Output noise of a common-source amplifier from one transposed solve

PROBLEM

I take a common-source stage with a resistor in its source lead and ask for the noise voltage at its drain at f = 1 MHz and T = 300 K. The nodes are g (gate), d (drain, the output) and s (source). Supply and ground are both at small-signal ground.

Given circuit:
• signal source with series resistance R_G = 200 Ω, driving the gate
• load resistor R_D = 5 kΩ from drain to supply
• source resistor R_S = 100 Ω from source to ground
• load capacitor C_L = 20 pF from drain to ground

Assumed transistor model, with the body tied to the source:
• transconductance g_m = 2 mS
• output conductance g_ds = 0.05 mS, taken as noiseless
• C_gs = 1 pF and C_gd = 0.2 pF
• channel noise current between drain and source, of density 4kTγg_m with γ = 0.7

Each resistor R has a parallel thermal noise current of density 4kT/R. The four noise currents are uncorrelated. All densities are one-sided, per hertz.

Wanted:
(a) a formula that needs one linear solve for all the noise sources,
(b) the output noise density and the share of the channel,
(c) the noise density referred to the signal source.

SOLUTION

(a) The formula

I use the time factor e^(+jωt) and linearise about the operating point. Kirchhoff's current law then reads

Y·v = J, with Y = G + jωC,

where v holds the node voltages and J the currents injected into the nodes. I assume that Y is invertible at this ω. The output is v_out = cᵀv, and c has a 1 at node d and zeros elsewhere.

Let noise current I_k flow through its source from node i_k to node j_k. It leaves the first node and enters the second, so J has −I_k at i_k and +I_k at j_k. Solving Y·v = J for each k would cost four solves here. Instead I move the inverse onto c:

v_out = cᵀY⁻¹J = zᵀJ, where Yᵀz = c.

This is the plain transpose, without complex conjugation. Source k therefore contributes (z_jk − z_ik)·I_k, with z = 0 at ground. When I form the density of the sum, the cross terms vanish because the sources are uncorrelated:

S_out = Σ_k |z_ik − z_jk|²·S_k.

One vector z per frequency serves every source. Its entries are transfer impedances, in Ω, so Ω² × A²/Hz gives V²/Hz.

(b) The numbers

The transistor current from drain to source is g_m(v_g − v_s) + g_ds(v_d − v_s). With g_G = 1/R_G, g_D = 1/R_D, g_S = 1/R_S, and the shorthand p = jωC_gd, q = jωC_gs, the current law gives these rows of Y (columns g, d, s):

g: [ g_G + p + q,  −p,  −q ]
d: [ g_m − p,  g_D + g_ds + p + jωC_L,  −(g_m + g_ds) ]
s: [ −g_m − q,  −g_ds,  g_S + g_m + g_ds + q ]

I call the diagonal entries A, B and E, from top to bottom. Reading down the columns gives the transposed system:

A·z_g + (g_m − p)·z_d − (g_m + q)·z_s = 0
−p·z_g + B·z_d − g_ds·z_s = 1
−q·z_g − (g_m + g_ds)·z_d + E·z_s = 0

The first and third equations fix the ratios α = z_g/z_d and β = z_s/z_d. By Cramer's rule, with Δ = A·E − q(g_m + q),

α = [(g_m + q)(g_m + g_ds) − (g_m − p)·E]/Δ
β = [A(g_m + g_ds) − q(g_m − p)]/Δ

and the second equation then gives

z_d = 1/(B − p·α − g_ds·β).

At ω = 2πf = 6.28 × 10⁶ s⁻¹ the diagonal entries are

A = 5.000 + j·0.00754 mS
B = 0.2500 + j·0.127 mS
E = 12.05 + j·0.00628 mS

The ratios are dimensionless:

Re α = −0.3319, Im α = 8.61 × 10⁻⁴
Re β = 0.1701, Im β = −2.62 × 10⁻⁴

Since 1/mS = kΩ, the solution is

z_g: real part −1.074 kΩ, imaginary part 0.5699 kΩ
z_d: real part 3.240 kΩ, imaginary part −1.709 kΩ
z_s: real part 0.5507 kΩ, imaginary part −0.2915 kΩ

The resistors connect one node each to small-signal ground, so their factors are |z_g|, |z_d| and |z_s|. The channel source connects d and s, so its factor is |z_d − z_s|.

Source | S_k in pA²/Hz | factor in kΩ | output in nV²/Hz
R_G | 82.8 | 1.22 | 122
R_D | 3.31 | 3.66 | 44.5
R_S | 166 | 0.623 | 64.3
channel | 23.2 | 3.04 | 214

The sum is

S_out = 446 nV²/Hz, or √S_out = 21.1 nV/√Hz.

The channel is the largest of the four contributors, with 48.1 % of the output density.

The difference must be taken before squaring. The channel current leaves d and enters s as one and the same current, so its two injections are fully correlated. Adding |z_d|² and |z_s|² instead would multiply the channel term by 1.49.

I check the channel factor at ω = 0. There p = q = 0 and β = (g_m + g_ds)/E, which gives

z_d − z_s = R_D/[1 + (g_m + g_ds)R_S + g_ds·R_D] = 3.44 kΩ.

The terms with R_S in the denominator show how source degeneration reduces the channel's effect on the output. At 1 MHz the capacitors lower the magnitude further, to the 3.04 kΩ in the table.

The channel factor |z_d − z_s| is plotted against frequency, with R_S = 100 Ω and all other circuit and transistor values held fixed. At low frequency it approaches the value for ω = 0. At 1 MHz it already lies below that value, and at higher frequencies it keeps falling.

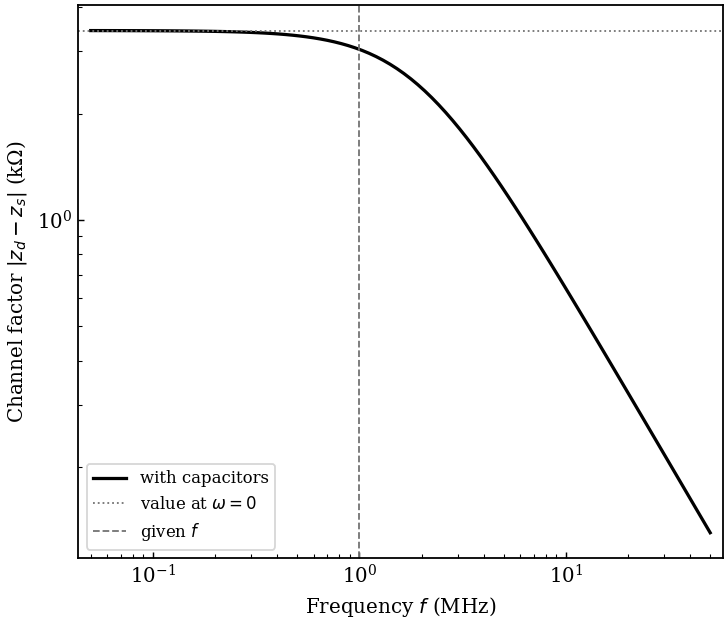

(c) Referred to the signal source

The same z also contains the signal gain. A voltage v_in behind R_G is equivalent to a current v_in/R_G injected into the gate node, with R_G from that node to ground. Hence

v_out/v_in = z_g/R_G, of magnitude 6.08.

Dividing the output density by the squared gain gives

S_in = S_out·R_G²/|z_g|² = 12.1 nV²/Hz, or √S_in = 3.47 nV/√Hz.

This includes the thermal noise of R_G itself, whose part is 4kT·R_G = 3.31 nV²/Hz.

RESULT

For this model amplifier at 1 MHz, one transposed solve gives an output noise of 21.1 nV/√Hz and an input-referred noise of 3.47 nV/√Hz.